NOISE FACTOR OF A CASCADE: SOLUTION

Statement to be proved

N two-ports are connected in a chain behind a signal source. Stage j has noise factor F_j and available gain G_j, both taken with the output impedance of stage j−1 as source impedance. For stage 1 this is the impedance of the signal source itself. Then the chain has the noise factor

F = F₁ + (F₂ − 1)/G₁ + (F₃ − 1)/(G₁G₂) + … + (F_N − 1)/(G₁G₂…G_(N−1)),

and its equivalent input noise temperature is

T_e = T₁ + T₂/G₁ + T₃/(G₁G₂) + … + T_N/(G₁G₂…G_(N−1)).

Conventions

All quantities refer to a narrow band around one frequency f, with ω = 2πf and time factor exp(+jωt). As a factor in an impedance, j is the imaginary unit; as an index it counts stages. Voltages and currents are rms phasors. The density S of a noise voltage v is its mean square |v|² per unit bandwidth, for positive frequencies only. Multiplying v by a complex number H multiplies its density by |H|². The densities of uncorrelated voltages add. Nyquist's theorem is used in its classical form: a resistance R at temperature T has an open-circuit noise voltage of density 4kTR.

The reference temperature for noise factors is T₀ = 290 K. The noise factor is the total available noise power density at the output, divided by the part of it that stems from the source when the source resistance is at T₀. Noise of the final load is not counted.

Premises

(P1) Each stage is linear and time-invariant at f, has a non-zero forward transmission, and is coupled to its neighbours through the connecting ports alone.
(P2) The source impedance Z₀ and the output impedances Z_j of all stages, as they stand in the chain, are finite and have positive real parts R₀ and R_j.
(P3) The noise of the source and the noise generators of different stages are mutually uncorrelated. Generators within one stage may be correlated.
(P4) The noise generators of a stage are the same whether the stage is characterised alone or works in the chain.

Step 1. Available power

Let a source have open-circuit voltage density S and impedance R + jX with R > 0. A load r + jx with r > 0 receives the power density

p = S r/[(R + r)² + (X + x)²] ≤ S r/(R + r)².

Since (R + r)² − 4Rr = (R − r)² ≥ 0, it follows that r/(R + r)² ≤ 1/(4R), and therefore

p ≤ S/(4R).

Equality holds for r = R and x = −X. The available power density is thus S/(4R). For a resistance at temperature T it equals kT.

Step 2. A driven stage is again a source with an impedance

Let V and I be voltage and current at the input of a stage, with I flowing in. Let V′ and I′ be voltage and current at its output, with I′ flowing out. By P1 the stage obeys the chain equations

V = aV′ + bI′ + u,
I = cV′ + dI′ + i,

where u and i represent all its internal noise. The stage is driven by an open-circuit voltage e with impedance Z, so that V = e − ZI. Inserting both chain equations gives

aV′ + bI′ + u = e − Z(cV′ + dI′ + i).

Collecting the terms in V′:

(a + cZ)V′ = e − u − Zi − (b + dZ)I′.

Division by a + cZ, which is non-zero because the output impedance is finite by P2, yields V′ = e′ − Z′I′ with

e′ = H(e − w), H = 1/(a + cZ), w = u + Zi, Z′ = (b + dZ)/(a + cZ).

The output port therefore acts on the next stage as a source with open-circuit voltage e′ and impedance Z′. Applied along the chain, this reads

e_j = H_j(e_(j−1) − w_j), w_j = u_j + Z_(j−1) i_j. (1)

Here e₀ is the voltage of the signal source. Both H_j and w_j contain Z_(j−1), the output impedance of the preceding stage.

Step 3. Gain and noise factor of one stage

A signal of density S at the source of stage j has the available power density S/(4R_(j−1)). At the output it has |H_j|²S/(4R_j). The available gain is the ratio

G_j = |H_j|² R_(j−1)/R_j. (2)

Let W_j be the density of w_j. To find F_j, stage j is driven by a source of impedance Z_(j−1) whose resistance is at T₀. The available output noise density is then

|H_j|²(4kT₀R_(j−1) + W_j)/(4R_j),

and the part due to the source is |H_j|²·4kT₀R_(j−1)/(4R_j). Their ratio is

F_j = 1 + W_j/(4kT₀R_(j−1)). (3)

The equivalent noise temperature T_j of the stage is the amount by which the source temperature would have to rise to produce the same added noise in a noiseless stage. Hence 4kT_jR_(j−1) = W_j, or

T_j = W_j/(4kR_(j−1)) = (F_j − 1)T₀. (4)

The temperature T_j does not contain T₀. The noise that the preceding stage really delivers need not correspond to T₀ either: W_j is fixed by the generators of stage j and by the impedance Z_(j−1).

Step 4. Open-circuit voltage at the end of the chain

Define P₀ = 1 and P_j = H₁H₂…H_j. The claim is

e_N = P_N [e₀ − w₁/P₀ − w₂/P₁ − … − w_N/P_(N−1)]. (5)

For N = 1 this is equation (1). If it holds for N, then equation (1) for stage N+1 gives

e_(N+1) = H_(N+1)(e_N − w_(N+1))
= P_(N+1)[e₀ − w₁/P₀ − … − w_N/P_(N−1) − w_(N+1)/P_N],

because H_(N+1)P_N = P_(N+1). This is the claim for N+1, so (5) holds for every N by induction.

Step 5. Noise factor of the chain

The source resistance R₀ is at T₀, so e₀ has density 4kT₀R₀. By P3 the voltages e₀, w₁, …, w_N are mutually uncorrelated, and their densities add. The density of e_N is

|P_N|² [4kT₀R₀ + W₁/|P₀|² + W₂/|P₁|² + … + W_N/|P_(N−1)|²].

The part due to the source is |P_N|²·4kT₀R₀. Both parts are converted to available power by the same factor 1/(4R_N), which cancels in the ratio:

F = 1 + Σ W_j/(4kT₀R₀|P_(j−1)|²), j = 1 … N. (6)

Step 6. Introducing the available gains

Multiplying equation (2) for the stages 1 to m, every intermediate resistance occurs once in a numerator and once in a denominator:

G₁G₂…G_m = |H₁H₂…H_m|² (R₀/R₁)(R₁/R₂)…(R_(m−1)/R_m) = |P_m|² R₀/R_m. (7)

With m = j−1 this gives R₀|P_(j−1)|² = R_(j−1)G₁…G_(j−1). For j = 1 the product of gains is 1. Each term of (6) becomes

W_j/[4kT₀R_(j−1)G₁…G_(j−1)] = (F_j − 1)/(G₁…G_(j−1)),

where equation (3) was used. The term j = 1 is F₁ − 1, which combines with the leading 1 to F₁. Therefore

F = F₁ + (F₂ − 1)/G₁ + (F₃ − 1)/(G₁G₂) + … (8)

up to stage N. This is the Friis formula.

Step 7. Temperature form

The chain as a whole is a two-port, so T_e = (F − 1)T₀. Subtracting 1 from (8), multiplying by T₀ and using (4) gives

T_e = T₁ + T₂/G₁ + T₃/(G₁G₂) + … (9)

up to stage N. This completes the proof.

Numerical illustration: acoustic-wave filter ahead of a pHEMT amplifier

A model receiver works at f = 1.9 GHz from a source of R₀ = 50 Ω. Its stages are an acoustic-wave filter, a GaAs pHEMT amplifier and a second amplifier. The filter is modelled as one acoustic resonator in series with the signal path, and the pHEMT as a small equivalent circuit without feedback. The results belong to this model.

(a) Filter

At its series resonance, placed at f, the motional branch of the resonator reduces to a resistance R_m = 5 Ω (assumed). In parallel lies a static capacitance C_p = 1 pF (assumed). With q = ωC_pR_m = 0.0597, the series impedance is

Z_f = R_m/(1 + jq) = R_f + jX_f, R_f = R_m/(1 + q²), X_f = −qR_m/(1 + q²),

which gives R_f = 4.98 Ω and X_f = −0.297 Ω.

A series impedance has a = 1, b = Z_f, c = 0, d = 1 and i = 0. Its thermal voltage u has density 4kT_fR_f at the filter temperature T_f = 300 K. From Step 2, H₁ = 1 and Z₁ = R₀ + Z_f, so that R₁ = R₀ + R_f = 55.0 Ω. Equations (2) and (4) give

G₁ = R₀/R₁ = 0.909 (−0.413 dB),
T₁ = T_fR_f/R₀ = 29.9 K,
F₁ = 1 + T₁/T₀ = 1.103.

(b) pHEMT amplifier

The input is a series circuit of a lossless inductor L = 5 nH, a gate resistance R_g = 2 Ω and a gate capacitance C = 0.6 pF (all assumed). The voltage V_C across C controls a drain current g_mV_C with g_m = 80 mA/V (assumed). The drain resistance is R_d = 150 Ω (assumed). The two resistances carry uncorrelated thermal voltages u_g and u_d at the assumed effective temperatures T_g = 300 K and T_d = 2000 K.

Let Z_g = R_g + j[ωL − 1/(ωC)]. The circuit equations are

V = Z_gI + u_g, I = jωCV_C, V′ = u_d − R_d(g_mV_C + I′).

Solving the last one for V_C and inserting it in the second gives

I = (jωC/g_m)[(u_d − V′)/R_d − I′].

Comparison with the chain equations yields

c = −jωC/(g_mR_d), d = −jωC/g_m, i = jωCu_d/(g_mR_d),
a = Z_gc, b = Z_gd, u = u_g + Z_gi.

With Z_t = Z₁ + Z_g, Step 2 gives

H₂ = 1/(cZ_t), Z₂ = d/c = R_d, w₂ = u_g + Z_ti.

Hence, from (2) and (4),

G₂ = g_m²R_dR₁/(ω²C²|Z_t|²),
T₂ = T_gR_g/R₁ + T_dω²C²|Z_t|²/(g_m²R_dR₁) = T_gR_g/R₁ + T_d/G₂.

The real part of Z_t is R₁ + R_g = 57.0 Ω. Its imaginary part is X_f + ωL − 1/(ωC) = −80.2 Ω, so |Z_t| = 98.4 Ω. The values are

G₂ = 106 (20.3 dB),
T₂ = 29.7 K,
F₂ = 1 + T₂/T₀ = 1.103.

(c) Second amplifier

For the source resistance Z₂ = R_d it has the noise factor F₃ = 5 (assumed), which means T₃ = (F₃ − 1)T₀ = 1160 K. Its gain does not enter the result, because no further stage follows.

(d) Result

The three terms of equation (9) are

filter: T₁ = 29.9 K,
pHEMT amplifier: T₂/G₁ = 32.7 K,
second amplifier: T₃/(G₁G₂) = 12.0 K.

Their sum is T_e = 74.6 K. Equation (8) gives

F = 1.257, or 10 log₁₀F = 0.994 dB.

The second amplifier has the highest noise temperature of the three stages and makes the smallest contribution, since its noise is divided by G₁G₂ = 96.6. The filter adds T₁, and division by G₁ < 1 makes the terms of the later stages larger than T₂ and T₃/G₂. The values of T₂ and G₂ themselves depend on the filter through Z₁.

The plot below shows the three terms and their sum as functions of the motional resistance R_m, with the filter at T_f = 300 K and all other parameters as above. The filter term grows from zero and overtakes the pHEMT term slightly above the model value R_m = 5 Ω. The two amplifier terms rise much more slowly, so most of the increase in T_e comes from the filter's own noise.

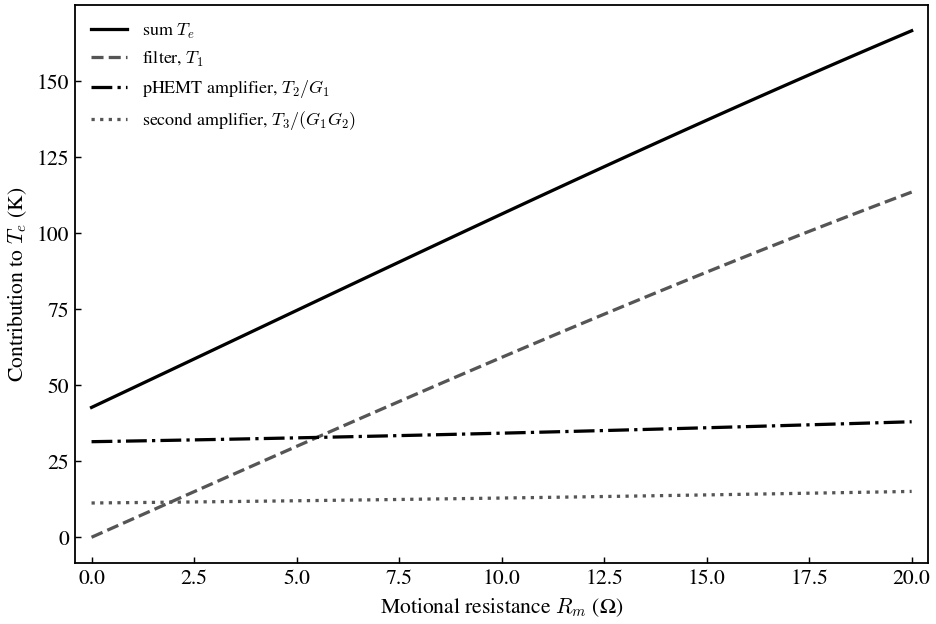

(e) Check without the cascade formula

Source, filter and transistor input form a single series loop of impedance Z_t. The voltages of R₀, R_f and R_g drive this loop with equal weight. The drain noise voltage u_d, referred to the same loop, has the density 4kT_dω²C²|Z_t|²/(g_m²R_d). Dividing the total by the source part 4kT₀R₀ gives for the first two stages

F₁₂ = 1 + [T_fR_f + T_gR_g + T_dω²C²|Z_t|²/(g_m²R_d)]/(T₀R₀) = 1.2158.

The cascade formula gives F₁ + (F₂ − 1)/G₁ = 1.2158, the same value.